\section*{Schreinemakers' rule at the corner of a tie triangle}

A ternary alloy is held at fixed temperature $T$ and pressure. Its composition is $\mathbf x=(x_1,x_2)$, two independent mole fractions, with $x_0=1-x_1-x_2$. Gibbs energies are per mole of atoms. Phases $a$, $b$ and $c$ coexist at compositions $\mathbf x^a$, $\mathbf x^b$ and $\mathbf x^c$ that do not lie on one line. From the corner $a$, the triangle's two sides are
\begin{equation}
\mathbf u=\mathbf x^b-\mathbf x^a,\qquad \mathbf v=\mathbf x^c-\mathbf x^a .
\end{equation}

The premises are these.
\begin{itemize}
\item $G^a$ is smooth near $\mathbf x^a$, which is interior to the composition triangle. Its gradient is $\mathbf g$, and its Hessian $H$ at $\mathbf x^a$ is positive definite.
\item The common tangent plane touches the Gibbs energies at the three corners. Away from these contacts, all phases lie above it by a finite gap.
\item Phases $b$ and $c$ each have either a fixed composition or a smooth range (a line or an area). In a range, the contact is an interior point with positive curvature along the range.
\end{itemize}
Diagrams are drawn with axes linear in the mole fractions.

\subsection*{Problem 1: How fast does a second phase become stable?}

For phase $a$ at composition $\mathbf x$, define the height of $b$ above the tangent plane of $a$:
\begin{equation}
D_b(\mathbf x)=\min_{\mathbf y}\left[G^b(\mathbf y)-G^a(\mathbf x)-\mathbf g(\mathbf x)\cdot(\mathbf y-\mathbf x)\right],
\end{equation}
where $\mathbf y$ runs over the permitted compositions of $b$ near $\mathbf x^b$. Find the first-order change of $D_b$ for a small step $\mathbf d$ away from $\mathbf x^a$.

\paragraph{Solution.} At fixed $\mathbf y$, the bracket changes by
\begin{equation}
-\mathbf g\cdot\mathbf d-(H\mathbf d)\cdot(\mathbf y-\mathbf x)+\mathbf g\cdot\mathbf d
=-(\mathbf y-\mathbf x)\cdot H\mathbf d .
\end{equation}
The minimising $\mathbf y$ may shift too, but the bracket is stationary along the permitted range, so the shift adds nothing at first order. At the corner $D_b=0$ and $\mathbf y=\mathbf x^b$. The same argument holds for $c$, so
\begin{equation}
D_b\simeq-\mathbf u\cdot H\mathbf d,\qquad D_c\simeq-\mathbf v\cdot H\mathbf d .
\label{eq:drive}
\end{equation}
Close to the corner, $a$ is stable alone where $D_b>0$ and $D_c>0$. The curve $D_b=0$ is the boundary of $a$ with the field $a+b$. It is stable where $D_c>0$, and its metastable extension is the part where $D_c<0$. For the boundary with $a+c$, exchange $b$ and $c$.

\subsection*{Problem 2: How wide is the single-phase corner?}

Show that the single-phase field of $a$ has a corner angle smaller than a straight angle.

\paragraph{Solution.} Define three numbers and their determinant:
\begin{equation}
A=\mathbf u\cdot H\mathbf u,\quad B=\mathbf u\cdot H\mathbf v,\quad C=\mathbf v\cdot H\mathbf v,\quad \Delta=AC-B^2 .
\end{equation}
Since $H$ is positive definite, $A>0$ and $C>0$. Also
\begin{equation}
\Delta=\det H\,(u_1v_2-u_2v_1)^2>0,
\end{equation}
because $\mathbf u$ and $\mathbf v$ are not parallel. Now take the two rays
\begin{equation}
\mathbf r_b=B\mathbf u-A\mathbf v,\qquad \mathbf r_c=B\mathbf v-C\mathbf u .
\end{equation}
They satisfy $\mathbf u\cdot H\mathbf r_b=0$ and $\mathbf v\cdot H\mathbf r_b=-\Delta$, so by (\ref{eq:drive}) $\mathbf r_b$ points along the stable boundary with $a+b$. Likewise $\mathbf r_c$ points along the stable boundary with $a+c$. Any step can be written
\begin{equation}
\mathbf d=-\frac{\mathbf v\cdot H\mathbf d}{\Delta}\,\mathbf r_b-\frac{\mathbf u\cdot H\mathbf d}{\Delta}\,\mathbf r_c .
\end{equation}
Both coefficients are positive exactly when $D_b$ and $D_c$ are positive at first order. The single-phase corner is therefore the set of positive combinations of two non-parallel rays, and its angle is smaller than a straight angle.

\subsection*{Problem 3: Where do the metastable extensions go?}

Decide from the sign of $B$ which fields the two extensions enter.

\paragraph{Solution.} The extensions leave the corner opposite to the stable boundaries:
\begin{equation}
\mathbf e_b=-\mathbf r_b=A\mathbf v-B\mathbf u,\qquad
\mathbf e_c=-\mathbf r_c=C\mathbf u-B\mathbf v .
\label{eq:ext}
\end{equation}
Near the corner, the tie triangle consists of the positive combinations of $\mathbf u$ and $\mathbf v$.

\emph{Case $B<0$.} All coefficients in (\ref{eq:ext}) are positive, so both extensions enter the triangle.

\emph{Case $B>0$.} The field $a+c$ is swept out by tie lines that start on the stable boundary, along $\mathbf r_c$, and run towards $c$, along $\mathbf v$. Near the corner it consists of the positive combinations of $\mathbf r_c$ and $\mathbf v$. Similarly, $a+b$ consists of those of $\mathbf r_b$ and $\mathbf u$. Rewriting the extensions gives
\begin{equation}
\mathbf e_b=\frac{\Delta}{C}\,\mathbf v+\frac{B}{C}\,\mathbf r_c,\qquad
\mathbf e_c=\frac{\Delta}{A}\,\mathbf u+\frac{B}{A}\,\mathbf r_b .
\label{eq:cross}
\end{equation}
All coefficients are positive. The extension of the boundary with $a+b$ enters $a+c$, and the extension of the boundary with $a+c$ enters $a+b$.

\emph{Case $B=0$.} The extensions are tangent to the triangle's sides, and the first-order calculation does not decide the field.

\subsection*{Problem 4: A model metal line}

A line metal L dissolves solutes X and Z. Assume ideal substitutional mixing, with corner composition $x_X=0.02$ and $x_Z=0.03$ (both assumed). The other two corners are assumed compounds LX and LZ of fixed equiatomic composition. Where do the extensions go?

\paragraph{Solution.} For ideal mixing, $G^a/RT=\sum_i x_i\ln x_i$ plus terms linear in composition. With $u_i$ and $v_i$ taken for all three components,
\begin{equation}
\frac{B}{RT}=\sum_i\frac{u_iv_i}{x_i^a}=\sum_i\frac{x_i^bx_i^c}{x_i^a}-1 ,
\end{equation}
where the last step uses the fact that mole fractions sum to one. LX and LZ share only L, so
\begin{equation}
\frac{B}{RT}=\frac{1}{4x_L^a}-1=-0.737 .
\end{equation}
The sign is negative, so both extensions enter the triangle.

A finite step confirms this for LX. The tangent plane at the composition of LX has height $(\mu_L+\mu_X)/2$, with $\mu_i$ equal to a constant plus $RT\ln x_i$. The boundary and its extension therefore obey
\begin{equation}
x_X(1-x_X-x_Z)=x_X^a\,x_L^a .
\end{equation}
At a chosen $x_Z=0.10$, the root continuing from the corner is $x_X=0.0216$. Writing the displacement from the corner as $p\mathbf u+q\mathbf v$ gives $p=0.0096$ and $q=0.1496$. Both are positive and their sum is below one, so the point lies inside the triangle.

The finite step for LX follows the boundary equation above, plotted here as $x_X$ against $x_Z$ for the corner fixed at $x_X=0.02$ and $x_Z=0.03$, together with the straight line through the corner and LZ. The boundary is stable to the left of the corner and metastable to the right, where the straight line is a side of the tie triangle. The extension runs above this side, within the triangle, and the gap between them widens away from the corner.

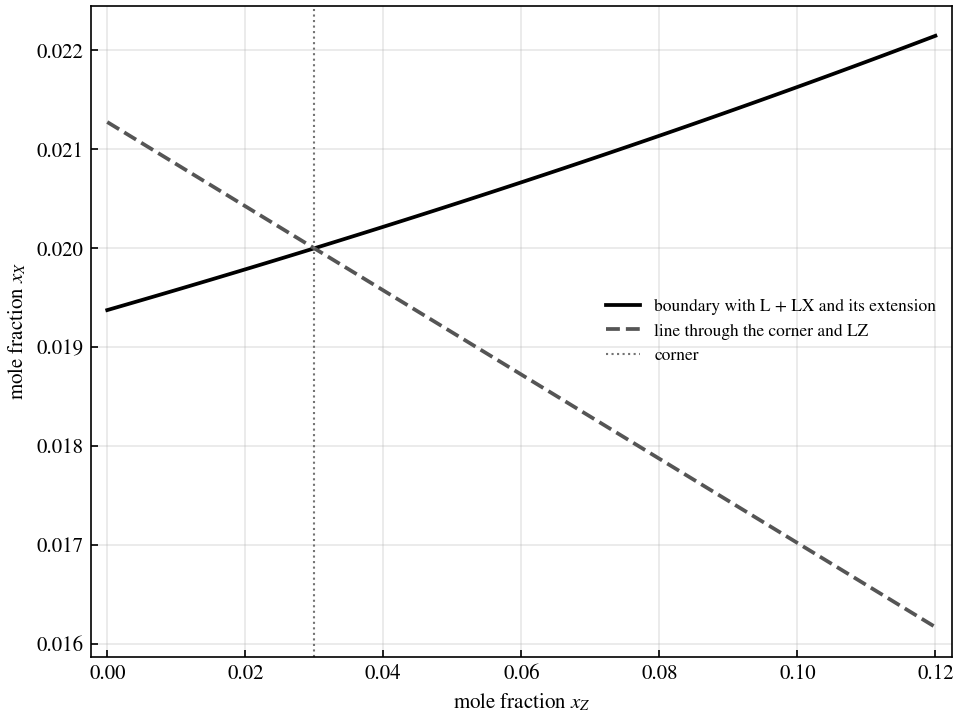

\subsection*{Problem 5: The austenite corner in Fe--Cr--C}

Let $a$ be austenite, $b$ be $\mathrm{M_{23}C_6}$ and $c$ be $\mathrm{M_7C_3}$, where M is Fe and Cr in variable proportion. The carbon fractions of the carbides follow from their formulas as $6/29$ and $3/10$. Use a model tie triangle with these assumed compositions:

\begin{center}
\begin{tabular}{lcc}
Phase & $x_{\mathrm{Cr}}$ & $x_{\mathrm C}$\\ \hline
austenite & 0.10 & 0.02\\
$\mathrm{M_{23}C_6}$ & 0.50 & $6/29$\\
$\mathrm{M_7C_3}$ & 0.45 & $3/10$
\end{tabular}
\end{center}

In the austenite model, Fe and Cr mix ideally on metal sites. Carbon and vacancies mix ideally on interstitial sites, with one such site assumed per metal atom. All other energy terms are assumed linear in the mole fractions. Find where the extensions go and how wide the austenite corner is.

\paragraph{Solution.} One mole of atoms has $1-x_{\mathrm C}$ moles of metal sites and as many interstitial sites, of which $1-2x_{\mathrm C}$ moles are vacant. Apart from linear terms,
\begin{equation}
\frac{G^a}{RT}=\sum_i x_i\ln x_i+(1-2x_{\mathrm C})\ln(1-2x_{\mathrm C})-2(1-x_{\mathrm C})\ln(1-x_{\mathrm C}),
\end{equation}
with $i$ running over Fe, Cr and C. Differentiating twice gives
\begin{equation}
\frac{B}{RT}=\sum_i\frac{u_iv_i}{x_i^a}+\frac{2u_{\mathrm C}v_{\mathrm C}}{(1-x_{\mathrm C}^a)(1-2x_{\mathrm C}^a)} .
\end{equation}
Replacing $\mathbf v$ by $\mathbf u$ gives $A$, and replacing $\mathbf u$ by $\mathbf v$ gives $C$. Both are sums of non-negative terms that vanish only for a zero vector, so $H$ is positive definite. The values are
\begin{equation}
\frac{A}{RT}=3.81,\qquad \frac{B}{RT}=4.55,\qquad \frac{C}{RT}=5.76 .
\end{equation}

Here $B>0$, so neither extension enters the tie triangle. By (\ref{eq:cross}):
\begin{itemize}
\item the boundary of austenite with austenite + $\mathrm{M_{23}C_6}$ extends into austenite + $\mathrm{M_7C_3}$, towards lower chromium and higher carbon;
\item the boundary of austenite with austenite + $\mathrm{M_7C_3}$ extends into austenite + $\mathrm{M_{23}C_6}$, towards higher chromium and lower carbon.
\end{itemize}

The corner angle $\theta$ lies between the stable rays:
\begin{equation}
\cos\theta=\frac{\mathbf r_b\cdot\mathbf r_c}{|\mathbf r_b|\,|\mathbf r_c|} .
\end{equation}
On perpendicular $x_{\mathrm{Cr}}$ and $x_{\mathrm C}$ axes of equal scale, $\theta=171.2^\circ$, which is below a straight angle as Problem 2 requires. In this model, a diagram that draws either extension into the tie triangle at the austenite corner contradicts the Gibbs energy of austenite.